# Dissipated power, loss tangent and penetration depth

A material with complex permittivity turns part of an oscillating electric field's energy into heat. Three results are derived here: the mean heat produced per volume, the energy lost per cycle, and the depth over which a plane wave gives up its power. An illustration for a model doped semiconductor at 2.45 GHz closes the page.

## Premises and conventions

1. The medium is homogeneous, isotropic, linear, local and non-magnetic, so $\mathbf B=\mu_0\mathbf H$. Its properties are constant in time.
2. The fields oscillate in a steady state at one angular frequency $\omega>0$. After each period, the state of the medium that the field drives has returned to its starting point.
3. The electric field is linearly polarised. Its real value is $E(t)=\mathrm{Re}\,[\tilde E e^{-i\omega t}]$, and $E_0=|\tilde E|$ is the peak amplitude of the macroscopic field inside the medium.
4. The displacement and the conduction current obey
$$\tilde D=\varepsilon_0(\varepsilon'+i\varepsilon_d'')\tilde E,\qquad \tilde J=\sigma\tilde E ,$$
with real $\varepsilon'$, $\varepsilon_d''$ and $\sigma$, all taken at the frequency $\omega$. Here $\varepsilon_d''$ describes the lag of the polarisation and $\sigma$ the conduction.
5. $\varepsilon'>0$, $\varepsilon_d''\ge 0$ and $\sigma\ge 0$, and at least one of the last two is positive.

With the opposite time factor $e^{+i\omega t}$, every complex equation below is replaced by its conjugate. The permittivity then reads $\varepsilon'-i\varepsilon''$, and the real results are unchanged.

## Step 1: one loss term for two mechanisms

The magnetic field is driven by the sum of conduction and displacement current, $J_\text{tot}=J+\partial D/\partial t$. A time derivative multiplies a complex amplitude by $-i\omega$, hence
$$\tilde J_\text{tot}=\sigma\tilde E-i\omega\varepsilon_0(\varepsilon'+i\varepsilon_d'')\tilde E=\left[\sigma+\omega\varepsilon_0\varepsilon_d''-i\omega\varepsilon_0\varepsilon'\right]\tilde E .$$

The two real terms in the bracket add. They are collected in the total loss factor
$$\boxed{\varepsilon''=\varepsilon_d''+\frac{\sigma}{\varepsilon_0\omega}}$$
and the total current becomes
$$\tilde J_\text{tot}=-i\omega\varepsilon_0\,\varepsilon\,\tilde E,\qquad \varepsilon=\varepsilon'+i\varepsilon'' .$$

At a single frequency, $\tilde J_\text{tot}$ depends on $\sigma$ and $\varepsilon_d''$ through this sum alone. If $\varepsilon''$ has been obtained from the total current, it already contains $\sigma$, and adding $\sigma/(\varepsilon_0\omega)$ again would count conduction twice.

## Step 2: the loss tangent

Define the loss angle $\delta$ by $\varepsilon=|\varepsilon|e^{i\delta}$. Since $\varepsilon'$ and $\varepsilon''$ are positive, $0<\delta<\pi/2$ and
$$\tan\delta=\frac{\varepsilon''}{\varepsilon'} .$$

Choose the origin of time so that $E(t)=E_0\cos\omega t$. The total current is then
$$J_\text{tot}(t)=\omega\varepsilon_0|\varepsilon|E_0\,\mathrm{Re}\left[-i\,e^{-i(\omega t-\delta)}\right]=\omega\varepsilon_0|\varepsilon|E_0\cos\!\left(\omega t+\tfrac{\pi}{2}-\delta\right).$$

The current leads the field by $\pi/2-\delta$. The angle $\delta$ is therefore what is missing from the quarter-cycle lead of a loss-free dielectric.

## Step 3: mean power density

Poynting's theorem gives the power that the electromagnetic energy flow $\mathbf S=\mathbf E\times\mathbf H$ delivers per volume:
$$-\nabla\cdot\mathbf S=\mathbf E\cdot\mathbf J+\mathbf E\cdot\frac{\partial\mathbf D}{\partial t}+\mathbf H\cdot\frac{\partial\mathbf B}{\partial t}.$$

By premise 1, the last term equals $\partial(\mu_0H^2/2)/\partial t$. It is the derivative of a periodic function, so its mean over a cycle is zero. The remaining electric terms are $p(t)=E\,J_\text{tot}$.

With $E=E_0\cos\omega t$, the real part of the current from Step 1 is
$$J_\text{tot}(t)=\omega\varepsilon_0E_0\left(\varepsilon''\cos\omega t-\varepsilon'\sin\omega t\right),$$
and so
$$p(t)=\omega\varepsilon_0E_0^2\left(\varepsilon''\cos^2\omega t-\varepsilon'\sin\omega t\cos\omega t\right).$$

Over one period, $\cos^2\omega t$ has the mean $1/2$ and $\sin\omega t\cos\omega t=\tfrac12\sin2\omega t$ has the mean 0. This leaves
$$\boxed{\bar p=\tfrac12\,\omega\varepsilon_0\varepsilon''E_0^2}$$

By premise 2, none of this net work accumulates in the field-driven state of the medium, so it appears as heat. Inserting the definition of $\varepsilon''$ separates the two mechanisms:
$$\bar p=\tfrac12\,\omega\varepsilon_0\varepsilon_d''E_0^2+\tfrac12\,\sigma E_0^2 .$$

The second term is the Joule heat of the conduction current. If the root-mean-square field $E_\text{rms}=E_0/\sqrt2$ is used instead of the peak value, the factor $1/2$ disappears: $\bar p=\omega\varepsilon_0\varepsilon''E_\text{rms}^2$.

## Step 4: energy lost per cycle

One period lasts $2\pi/\omega$. Multiplying the mean power density by this time gives
$$\boxed{w_\text{cyc}=\frac{2\pi}{\omega}\,\bar p=\pi\varepsilon_0\varepsilon''E_0^2}$$

This energy can be compared with the energy that is lent to the medium and returned. The term with $\varepsilon'$ in $p(t)$ is positive for $\pi/2<\omega t<\pi$. In that quarter-cycle it delivers
$$u_r=-\omega\varepsilon_0\varepsilon'E_0^2\int_{\pi/(2\omega)}^{\pi/\omega}\sin\omega t\cos\omega t\,dt=\tfrac12\,\varepsilon_0\varepsilon'E_0^2 ,$$
and it takes the same amount back in the next quarter-cycle. The ratio of the two energies is
$$\frac{w_\text{cyc}}{2\pi u_r}=\frac{\varepsilon''}{\varepsilon'}=\tan\delta .$$

The loss tangent is thus the energy lost per radian of phase, divided by the energy exchanged reversibly in a quarter-cycle.

## Step 5: a plane wave in the medium

Let the medium fill the half-space $z>0$. A wave travels along $+z$ with $\mathbf E$ along $x$ and $\mathbf H$ along $y$. For these components, the two curl equations of Maxwell become
$$\frac{d\tilde E}{dz}=i\omega\mu_0\tilde H,\qquad \frac{d\tilde H}{dz}=i\omega\varepsilon_0\varepsilon\tilde E .$$

Differentiating the first, inserting the second and using $\mu_0\varepsilon_0=1/c^2$ gives
$$\frac{d^2\tilde E}{dz^2}=-\frac{\omega^2}{c^2}\,\varepsilon\,\tilde E .$$

The solutions are exponentials $e^{\pm i\omega Nz/c}$ with $N^2=\varepsilon$. Write $N=n+i\kappa$ and choose the root with $\kappa>0$. The field must stay bounded for $z\to\infty$, which selects
$$\tilde E(z)=\tilde E(0)\,e^{i\omega nz/c}\,e^{-\omega\kappa z/c}.$$

The real and imaginary parts of $N^2=\varepsilon$ are
$$n^2-\kappa^2=\varepsilon',\qquad 2n\kappa=\varepsilon'' .$$

The second equation shows that $n$ is positive. Squaring both equations and adding them gives $(n^2+\kappa^2)^2=\varepsilon'^2+\varepsilon''^2$, so
$$n^2+\kappa^2=\varepsilon'\sqrt{1+\tan^2\delta}.$$

Half the difference and half the sum of this equation and $n^2-\kappa^2=\varepsilon'$ are
$$\boxed{\kappa^2=\frac{\varepsilon'}{2}\left[\sqrt{1+\tan^2\delta}-1\right]},\qquad n^2=\frac{\varepsilon'}{2}\left[\sqrt{1+\tan^2\delta}+1\right].$$

## Step 6: power penetration depth

The first curl equation gives $\tilde H=N\tilde E/(\mu_0c)$. The cycle mean of the energy flow is therefore
$$\bar S(z)=\tfrac12\,\mathrm{Re}\,(\tilde E\tilde H^*)=\tfrac12\,n\varepsilon_0c\,|\tilde E(0)|^2\,e^{-2\omega\kappa z/c}.$$

The power penetration depth $d_p$ is defined as the distance over which $\bar S$ falls by the factor $e$. Setting the exponent to $-1$ yields
$$\boxed{d_p=\frac{c}{2\omega\kappa}}$$

The field amplitude carries half this exponent and falls by the factor $e$ over $2d_p$.

The decay of the flow must account for the heat of Step 3. Differentiation, followed by $2n\kappa=\varepsilon''$, confirms it:
$$-\frac{d\bar S}{dz}=\frac{2\omega\kappa}{c}\,\bar S=\omega\varepsilon_0n\kappa\,|\tilde E(z)|^2=\tfrac12\,\omega\varepsilon_0\varepsilon''|\tilde E(z)|^2=\bar p(z).$$

The same line, read as $\bar S=\bar p\,d_p$, gives the power entering per area as the heat density just below the surface times the penetration depth.

## Step 7: limits of low and high loss

Write $s=\sqrt{1+\tan^2\delta}$. Since $(s-1)(s+1)=\tan^2\delta$,
$$\kappa=\sqrt{\frac{\varepsilon'}{2}}\,\frac{\tan\delta}{\sqrt{s+1}} .$$

Inserting this into $d_p$ and using $\tan\delta=\varepsilon''/\varepsilon'$ gives a form that holds for any loss tangent within the premises:
$$d_p=d_0\,\sqrt{\frac{1+s}{2}},\qquad d_0=\frac{c\sqrt{\varepsilon'}}{\omega\varepsilon''} .$$

**Low loss.** For $\tan\delta\to0$ at fixed $\varepsilon'$, $s\to1$ and the ratio $d_p/d_0$ tends to 1. Thus
$$\boxed{d_p\to\frac{c\sqrt{\varepsilon'}}{\omega\varepsilon''}}$$

The error of this formula can be bounded. Because $1<s<1+\tfrac12\tan^2\delta$, the radicand lies between 1 and $1+\tfrac14\tan^2\delta$. With $\sqrt{1+x}<1+x/2$ for $x>0$, it follows that
$$1<\frac{d_p}{d_0}<1+\frac{\tan^2\delta}{8}.$$

The low-loss formula therefore gives too small a depth.

**High conductivity.** Let $\sigma$ grow at fixed $\omega$, $\varepsilon'$ and $\varepsilon_d''$. Then $\varepsilon''$ approaches $\sigma/(\varepsilon_0\omega)$ in ratio, and $\kappa^2=\tfrac12\left[\sqrt{\varepsilon'^2+\varepsilon''^2}-\varepsilon'\right]$ approaches $\varepsilon''/2$ in the same sense. The depth tends to
$$d_p\to\frac12\sqrt{\frac{2}{\mu_0\sigma\omega}} ,$$
which is half the skin depth $\sqrt{2/(\mu_0\sigma\omega)}$ of the field amplitude.

## Numerical illustration: a model doped semiconductor at 2.45 GHz

A half-space of a model semiconductor has the assumed values $\varepsilon'=$ 12, $\varepsilon_d''=$ 0.1 and $\sigma=$ 1 S/m at this frequency. The peak field just below its surface is set to $E_0=$ 1000 V/m. The results belong to this model.

**Loss factor.** The angular frequency is $\omega=2\pi f=$ 1.54 × 10¹⁰ s⁻¹. Conduction contributes $\sigma/(\varepsilon_0\omega)=$ 7.34, so the total is $\varepsilon''=$ 7.44 and the loss tangent is $\tan\delta=$ 0.620. Conduction supplies 98.7 % of the heat.

**Heat.** Steps 3 and 4 give the values just below the surface:

- mean power density $\bar p=$ 0.507 W/cm³
- energy lost per cycle $w_\text{cyc}=$ 2.07 × 10⁻⁴ J/m³

**Depth.** Steps 5 to 7 give:

| Quantity | Value |
|---|---|
| $n$ | 3.61 |
| $\kappa$ | 1.03 |
| $d_p=c/(2\omega\kappa)$ | 9.46 mm |
| low-loss formula $d_0$ | 9.07 mm |

The low-loss formula falls short of $d_p$ by 4.1 %. The ratio $d_p/d_0=$ 1.043 lies below the bound $1+\tfrac18\tan^2\delta=$ 1.048, as Step 7 requires.

How does the penetration depth pass from the low-loss formula to half the skin depth as the conductivity grows? The plot compares $d_p$ with both limits for varying $\sigma$, with $\varepsilon'=$ 12, $\varepsilon_d''=$ 0.1 and the frequency of 2.45 GHz held fixed. The full result follows $d_0$ at low conductivity and approaches half the skin depth at high conductivity; in between, around $\tan\delta=1$ at $\sigma=$ 1.62 S/m, it lies above both.

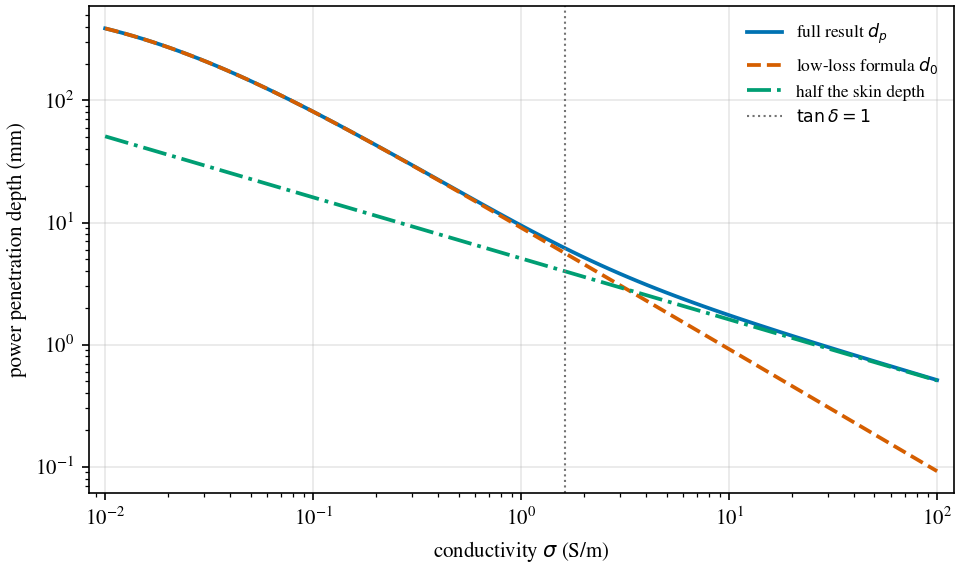

**Energy balance.** The power entering the half-space is $\bar S(0)=\tfrac12n\varepsilon_0cE_0^2=$ 0.480 W/cm², which equals $\bar p\,d_p$. A fraction $1-1/e$, or 63.2 %, of it turns into heat within the first 9.46 mm.